\textbf{Student:} The claim is that at a right-angled convex mask corner with $\langle110\rangle$ edges on (100) silicon, the $\{411\}$ planes consume a length $2R_{411}t$ of each edge in a time $t$. But if $R_{411}$ is the etch rate of those planes, they travel $R_{411}t$. Where does the factor 2 come from?

\textbf{Lecturer:} From the difference between the motion of a plane along its normal and the motion of the point where it crosses an edge. We can find that point with three planes. Take $x,y,z$ along the cube axes of the crystal, so that the plane $(hkl)$ has the normal $(h,k,l)$. Choose the wafer normal as $[001]$, which is equivalent to $[100]$ by cubic symmetry. The mask lies in $z=0$, with the silicon below it. Put the corner at the origin, pointing along $+x$, so that near it the mask covers $x+|y|\le0$. Its edges leave the origin along
\begin{equation}
\mathbf e_\pm=\frac{1}{\sqrt2}\,(-1,\pm1,0),
\label{eq:edges}
\end{equation}
two perpendicular $\langle110\rangle$ directions.

\textbf{Student:} The mask is not being etched. So what is consumed, and from where do you measure it?

\textbf{Lecturer:} The mask stays in place and overhangs wherever the silicon under it has gone. The consumed length $L$ is measured in the plane $z=0$, parallel to a mask edge, from the mask corner to the point where the $\langle110\rangle$ edge of the silicon now begins. An etch rate is the speed of a plane along its own normal, and I take it to be constant in time and over the plane. At $t=0$ the wafer is flat, and I take every facet to start from a plane through the mask corner. A plane with outward unit normal $\mathbf n$ and rate $R$ then obeys
\begin{equation}
\mathbf n\cdot\mathbf r=-Rt .
\label{eq:plane}
\end{equation}
The facets of the model are a floor $(001)$, two walls $(111)$ and $(1\bar11)$, and two bevels $(411)$ and $(4\bar11)$. The mesa is the silicon between floor and mask that lies behind all four side planes:
\begin{equation}
\begin{aligned}
x+|y|+z&\le-\sqrt3\,R_{111}t,\\
4x+|y|+z&\le-\sqrt{18}\,R_{411}t,\\
-R_{100}t\le z&\le0 .
\end{aligned}
\label{eq:mesa}
\end{equation}
The square roots are the lengths of $(1,1,1)$ and $(4,1,1)$.

\textbf{Student:} Then you have put the $\{411\}$ planes in by hand.

\textbf{Lecturer:} Yes, they are a premise. What we derive is the length they consume, the angle of their traces, and the conditions under which they keep the corner against the walls and against a rival plane. The model is symmetric under $y\to-y$, so take $y\ge0$. At a depth $d$ between $0$ and $R_{100}t$, the wall, the bevel and the level $z=-d$ meet in a point $P$ given by
\begin{equation}
\begin{pmatrix}1&1&1\\4&1&1\\0&0&1\end{pmatrix}
\begin{pmatrix}x_P\\y_P\\z_P\end{pmatrix}
=-\begin{pmatrix}\sqrt3\,R_{111}t\\ \sqrt{18}\,R_{411}t\\ d\end{pmatrix}.
\label{eq:system}
\end{equation}
The determinant is $-3$, so there is one solution. If you drop any of the three planes, a whole line of solutions is left, so no smaller set of planes locates the end of an edge.

Subtract the first row from the second to get $x_P$, and put that back into the first:
\begin{equation}
\begin{aligned}
x_P&=-\sqrt2\,R_{411}t+\frac{1}{\sqrt3}R_{111}t,\\
y_P&=\sqrt2\,R_{411}t-\frac{4}{\sqrt3}R_{111}t+d .
\end{aligned}
\label{eq:vertex}
\end{equation}
The coordinate of $P$ along the mask edge is its projection on $\mathbf e_+$,
\begin{equation}
s_P=\frac{y_P-x_P}{\sqrt2}=2R_{411}t-\frac{5}{\sqrt6}R_{111}t+\frac{d}{\sqrt2}.
\label{eq:s}
\end{equation}
The consumed length is $s_P$ at $d=0$. If we neglect $\{111\}$ etching, which means setting $R_{111}=0$, then
\begin{equation}
L=2R_{411}t ,
\label{eq:result}
\end{equation}
and by the mirror symmetry the same length is lost from the other edge.

\textbf{Student:} You used one bevel for that edge. The other one, $(4\bar11)$, crosses it too. Why does it not count?

\textbf{Lecturer:} Test a point $s\,\mathbf e_+$ of the edge against both. It lies behind $(411)$ if $-3s/\sqrt2\le-\sqrt{18}\,R_{411}t$, that is, if $s\ge2R_{411}t$. It lies behind $(4\bar11)$ if $-5s/\sqrt2\le-\sqrt{18}\,R_{411}t$, that is, if $s\ge\frac65R_{411}t$. To survive it must satisfy both, and the first condition implies the second. The other bevel crosses the edge where the silicon has already gone.

\textbf{Student:} Then show me the outline under the mask. At what angle does the bevel leave the edge?

\textbf{Lecturer:} Its trace in $z=0$ is perpendicular to both $(0,0,1)$ and $(4,1,1)$. Their cross product is $(-1,4,0)$, a $\langle410\rangle$ direction. The angle $\theta$ between this trace and $\mathbf e_+$ has
\begin{equation}
\cos\theta=\frac{5}{\sqrt{34}},\qquad
\sin\theta=\frac{3}{\sqrt{34}},\qquad
\tan\theta=\frac35 ,
\label{eq:theta}
\end{equation}
so $\theta=30.96^\circ$. Each trace makes this angle with the edge it cuts. The two traces meet on the $x$ axis, where the right angle of the mask is replaced by a tip of interior angle $90^\circ+2\theta=151.93^\circ$. No rate and no time enters these angles.

\textbf{Student:} Now I have you. A line that advances by $R_{411}t$ and crosses the edge at the angle $\theta$ sweeps a length $R_{411}t/\sin\theta$ along it. That factor is 1.944. To get 2 you must have rounded $\theta$ to $30^\circ$.

\textbf{Lecturer:} Nothing was rounded. The trace advances by more than $R_{411}t$, because the bevel is not vertical. Its inclination $\phi$ to the wafer surface has $\cos\phi=1/\sqrt{18}$, so $\phi=76.37^\circ$ and $\sin\phi=\sqrt{17/18}$. A horizontal displacement at right angles to the trace has the fraction $\sin\phi$ of its length along the normal of the bevel. The trace therefore advances by $R_{411}t/\sin\phi$, which supplies a further factor of 1.029. Together,
\begin{equation}
L=\frac{R_{411}t}{\sin\phi\,\sin\theta}
=R_{411}t\,\sqrt{\frac{18}{17}}\;\frac{\sqrt{34}}{3}
=2R_{411}t .
\label{eq:two}
\end{equation}
There is an angle of $30^\circ$ here, but it is a different one. The sine of the angle between the edge and the bevel plane itself is $-\mathbf n\cdot\mathbf e_+=3/(\sqrt{18}\sqrt2)=1/2$. So the edge meets the plane at $30^\circ$ and meets its trace at $30.96^\circ$.

\textbf{Student:} A whole number out of those square roots looks like an accident of the indices. What is the general statement?

\textbf{Lecturer:} Keep $R_{111}=0$, so that the edge stays where it is, and replace the bevels by any mirror pair $(h,\pm k,l)$ with $h>k\ge0$ and rate $R_{hkl}$. Put $\mathbf r=L\,\mathbf e_+$ into Eq.~(\ref{eq:plane}). The trace now runs along $(-k,h,0)$, and we obtain
\begin{equation}
L=\frac{R_{hkl}t}{-\mathbf n\cdot\mathbf e_+}
=\frac{\sqrt{2(h^2+k^2+l^2)}}{h-k}\,R_{hkl}t,
\qquad
\tan\theta=\frac{h-k}{h+k}.
\label{eq:general}
\end{equation}
The mirror partner has $h+k$ in the denominator of the length, so it cuts no farther along this edge. Here are five cases.

\begin{center}
\begin{tabular}{ccc}
\hline
Bevel & $L/(R_{hkl}t)$ & $\theta$ in degrees\\
\hline
$(100)$ & 1.414 & 45.00\\
$(211)$ & 3.464 & 18.43\\
$(311)$ & 2.345 & 26.57\\
$(411)$ & 2.000 & 30.96\\
$(410)$ & 1.944 & 30.96\\
\hline
\end{tabular}
\end{center}

For $(411)$ the factor is $\sqrt{36}/3=2$, as the three-plane model gave. Your factor belongs to the vertical plane $(410)$, which has the same trace direction. So the direction of a trace does not identify the plane: $l$ enters the length but not the angle. Since $l$ enters squared, an overhanging bevel $(41\bar1)$ gives the same $L$ and $\theta$ as $(411)$.

\textbf{Student:} Your table contains the rival plane. A vertical $(100)$ plane faces the corner head on, and by cubic symmetry it etches as fast as the floor. Why does it not slice off the tip?

\textbf{Lecturer:} Let us admit it and see whether it reaches any silicon. By Eq.~(\ref{eq:plane}) it lies at $x=-R_{100}t$. By Eq.~(\ref{eq:mesa}), the largest $x$ that the bevels allow at depth $d$ is at $y=0$, where
\begin{equation}
x_T=\frac{d-\sqrt{18}\,R_{411}t}{4}.
\label{eq:tip}
\end{equation}
The rival removes nothing if $x_T\le-R_{100}t$ at every depth. The tip reaches farthest out at the floor, $d=R_{100}t$, so the condition is
\begin{equation}
\frac{R_{411}}{R_{100}}\ge\frac{5}{\sqrt{18}}=1.179.
\label{eq:rival}
\end{equation}
When it holds, adding that plane to the model changes nothing.

\textbf{Student:} I also distrust the sign in Eq.~(\ref{eq:s}). If the walls etch too, more silicon is lost, yet your $L$ becomes shorter.

\textbf{Lecturer:} More silicon is lost, but $L$ marks where wall and bevel meet. The sine of the wall's inclination is $\sqrt{2/3}$, so its trace moves inward by $\sqrt{3/2}\,R_{111}t$. To stay on the moved wall, $P$ must slide along the bevel trace toward the tip. That lowers its coordinate along the edge by
\begin{equation}
\sqrt{\frac32}\,R_{111}t\,\cot\theta=\frac{5}{\sqrt6}R_{111}t ,
\label{eq:shift}
\end{equation}
which is the term you distrust. Relative to $2R_{411}t$ it is $5R_{111}/(2\sqrt6\,R_{411})$. The bevel keeps a trace of nonzero length under the mask as long as $y_P>0$ at $d=0$, and by Eq.~(\ref{eq:vertex}) this requires
\begin{equation}
\frac{R_{411}}{R_{111}}>\frac{4}{\sqrt6}=1.633.
\label{eq:survive}
\end{equation}

\textbf{Student:} Give me numbers, for a mesa with all four corners.

\textbf{Lecturer:} Take a square mask of side $a=800~\mu$m and etch a mesa of height $H=100~\mu$m in 33 percent KOH. The etchant enters the model through the rates. For these I assume the round values $R_{100}=1.0~\mu$m/min and $R_{411}=1.4~\mu$m/min, and at first $R_{111}=0$. The numbers that follow are thus the model's, not measured properties of silicon in KOH. The ratio $R_{411}/R_{100}=1.4$ satisfies Eq.~(\ref{eq:rival}).

The floor reaches the depth $H$ after $t=H/R_{100}=100$~min. In that time each bevel travels $R_{411}t=140~\mu$m along its normal. Equation~(\ref{eq:vertex}) puts $P$ at $-x_P=y_P=198~\mu$m in the mask plane, and its distance from the corner is
\begin{equation}
L=2\,\frac{R_{411}}{R_{100}}\,H=280~\mu\mathrm m .
\label{eq:number}
\end{equation}
The general formula, Eq.~(\ref{eq:general}), gives the same $280~\mu$m. Each side of the top loses $L$ at both ends and keeps $a-2L=240~\mu$m of straight $\langle110\rangle$ edge.

By Eq.~(\ref{eq:tip}), the tip of the top face has retreated $148~\mu$m along the diagonal. Its distance from either mask edge is that retreat divided by $\sqrt2$, or $\frac34R_{411}t=\frac38L$. The area lost at one corner consists of two triangles of base $L$ and height $\frac38L$, so
\begin{equation}
A_{\mathrm{corner}}=\frac38L^2=\frac32\,(R_{411}t)^2 .
\label{eq:area}
\end{equation}
The four corners together take 18.4 percent of the masked area.

Seen from above, the silicon ends in a blunt tip well behind the corner of the mask, both in the top face and at the foot; the outlines are those of Eq.~(\ref{eq:mesa}) after 100 min, with $R_{100}=1.0~\mu$m/min, $R_{411}=1.4~\mu$m/min and $R_{111}=0$. The top outline rejoins the mask edges at $y=\pm198~\mu$m, a distance $L$ from the corner. Even at the foot the tip reaches only $x=-123~\mu$m, so the rival plane at $x=-100~\mu$m touches no silicon.

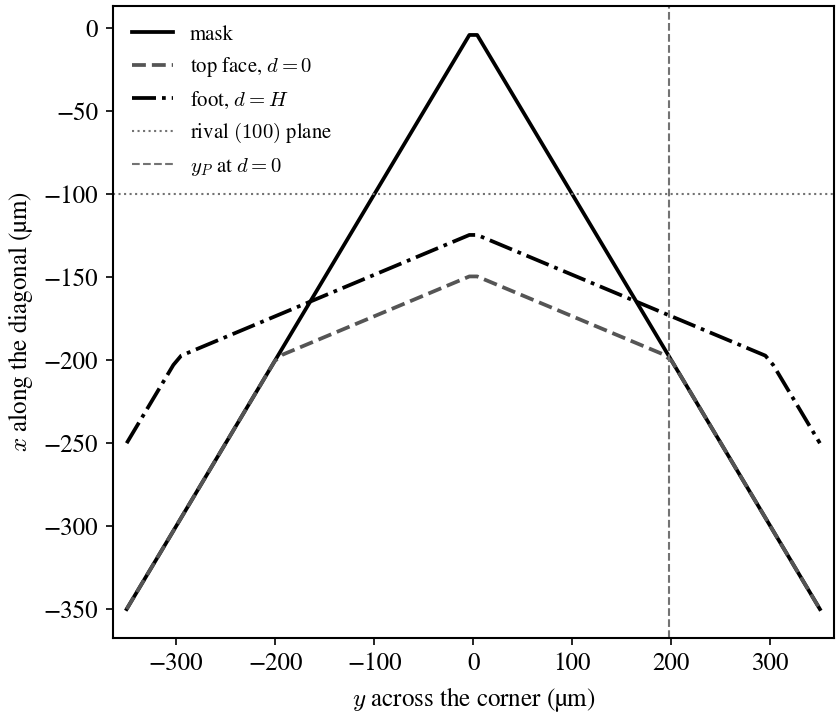

\textbf{Student:} Then I would etch more slowly, to save the corners.

\textbf{Lecturer:} If all the rates fall by the same factor, the time needed to reach $H$ rises by that factor, and every product of a rate and the time stays the same. The shape is unchanged. At fixed height, Eq.~(\ref{eq:number}) says that a shorter $L$ needs a smaller ratio $R_{411}/R_{100}$.

\textbf{Student:} You have also treated the four corners as independent. You checked that some edge is left at the top. Is the foot safe because the walls slope outward?

\textbf{Lecturer:} The foot is the stricter test. By Eq.~(\ref{eq:vertex}), the crease between wall and bevel runs along $[01\bar1]$, and by Eq.~(\ref{eq:s}) it moves away from its corner by $d/\sqrt2$ as it descends. It does so at both ends of a wall. With $R_{111}=0$, the width of the wall at depth $d$ is therefore
\begin{equation}
W(d)=a-4R_{411}t-\sqrt2\,d ,
\label{eq:width}
\end{equation}
which is $98.6~\mu$m at our floor. At each depth, what a corner loses lies inside the triangle formed by its two points $P$ and the corner of the square that the walls alone would bound. These four triangles do not overlap while $W\ge0$. The corners are thus independent down to the floor if $a\ge4R_{411}t+\sqrt2\,H=701~\mu$m, which our mask satisfies. For the top face the weaker condition $a\ge4R_{411}t=560~\mu$m suffices.

\textbf{Student:} And how much did we change the answer by freezing the walls?

\textbf{Lecturer:} Assume instead $R_{111}=0.01~\mu$m/min, which satisfies Eq.~(\ref{eq:survive}). Then Eq.~(\ref{eq:shift}) shortens $L$ by $2.04~\mu$m, to $278.0~\mu$m, a change of 0.73 percent. The angle stays at $30.96^\circ$, since the planes keep their orientations. The relation $L=2R_{411}t$ itself rests on the premises we used: a fixed mask, the flat facets of Eq.~(\ref{eq:mesa}) starting at the corner and moving at constant rates, $R_{111}=0$, and a side of at least $4R_{411}t$, so that the cuts from neighbouring corners have not crossed on the top face.